Two close emission rates: a three-mode model

I take two electron traps in a model n-GaN depletion layer. With the final capacitance known, the remaining capacitance deficit is

y(t) = (A/2)[exp(−e(1 + d/2)t) + exp(−e(1 − d/2)t)], 0 < d < 2.

I sample it at t_j = (j + ½)dt over the full decay, with e·dt ≪ 1 and independent noise of standard deviation s per sample. The rival is B exp(−pet), with B and p free. "Rejection at k" means that the mean misfit equals k standard deviations.

Three modes

I project the data onto φₙ(t) = √(2e) exp(−et) Lₙ(2et), where L₀(x) = 1, L₁(x) = 1 − x and L₂(x) = 1 − 2x + x²/2. These modes are orthonormal on t > 0, so the coefficients Cₙ = dt Σ y(t_j)φₙ(t_j) carry independent noise of standard deviation s√dt.

In the fine-spacing limit the rival gives

Cₙ = B√(2/e) (p − 1)ⁿ/(p + 1)ⁿ⁺¹.

This is a geometric sequence, so C₂ = C₁²/C₀. Three modes are the fewest that can test two free parameters. For the trap pair, adding the two sequences gives, in units of A/√(2e),

C₀ = 16/(16 − d²)
C₁ = −32d²/(16 − d²)²
C₂ = 16d²(16 + 3d²)/(16 − d²)³.

I let C₀ and C₁ fix the rival. The misfit left in the third mode is then

M = C₂ − C₁²/C₀ = (A/√(2e)) · 16d²/(16 − d²)².

This is exact in d. With r = C₁/C₀ = −2d²/(16 − d²), noise propagation to first order in s gives M a standard deviation s√dt · √(1 + 4r² + r⁴). Hence

k = [A/(s√(2e·dt))] · 16d²/[(16 − d²)² √(1 + 4r² + r⁴)].

For small d the last factor tends to d²/16, and solving for d gives

d = (512 k²s²e·dt/A²)^(1/4).

General statement

Now I keep all modes. For the pair, C₁ and C₂ are of order d², while every later Cₙ is of order d⁴ or higher. A rival that matches C₁ to order d² has p − 1 of order d², so its own C₂ is of order d⁴. The best fit therefore leaves C₂ as the leading misfit, and the complete least-squares problem has the same small-d law.

To compare at finite d, I eliminate B. The remaining integrated squared misfit is (A²/e)Q, with

Q(p) = ¼[1 + 4/(4 − d²)] − 2p(p + 1)²/[(p + 1)² − d²/4]²,

and k = A√(min Q)/(s√(e·dt)).

Numbers

I assume A = 1 pF, s = 0.01 pF, e = 100 s⁻¹ and dt = 0.1 ms, and require k = 5.

Fourth-root law: d = 0.3364
Three-mode formula: d = 0.3341

At the law's d, the three-mode formula gives k = 5.069 and the complete fit gives k = 5.072.

The splitting d is varied here at fixed A = 1 pF, s = 0.01 pF, e = 100 s⁻¹ and dt = 0.1 ms, and k is plotted for the complete fit, the three-mode formula and the small-d law. The three curves nearly coincide at the law's d, marked by the vertical line. At larger d they separate, with the complete fit highest and the small-d law lowest.

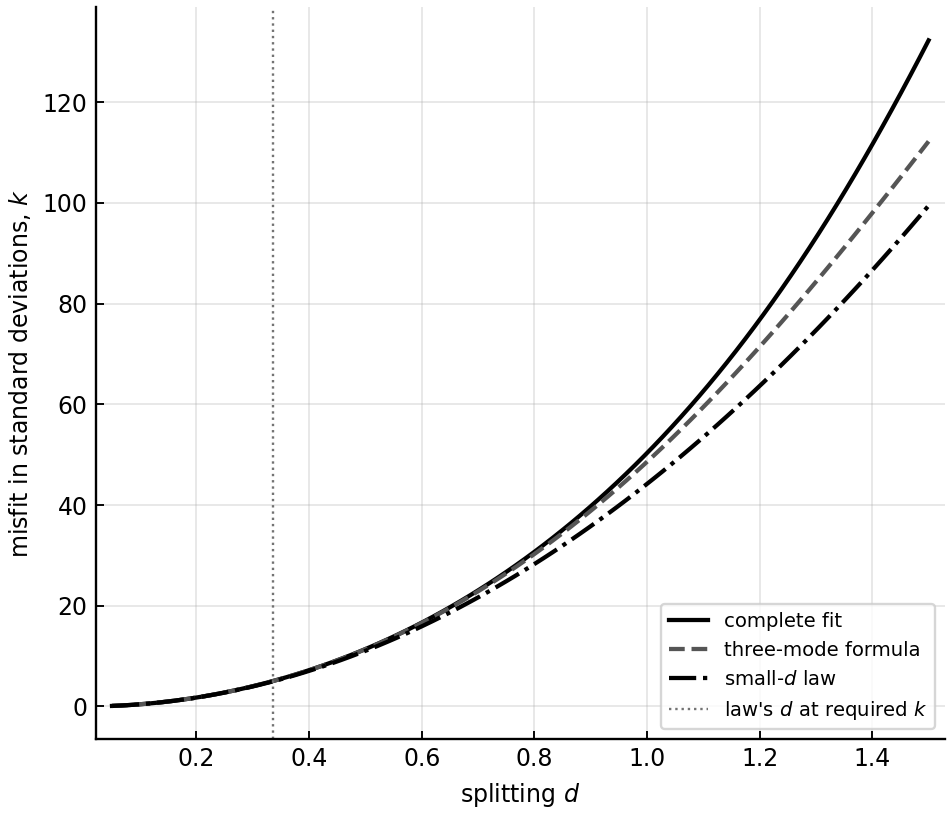

If both traps have the same emission prefactor, their rate ratio is exp(ΔE/k_BT). At 300 K the law's d then corresponds to ΔE = k_BT ln[(1 + d/2)/(1 − d/2)] = 8.78 meV. These are results of the assumed model.

Since d ∝ √s, halving the detectable splitting requires four times less noise. Averaging N independent transients reduces s by √N, so that costs 16 times as many transients.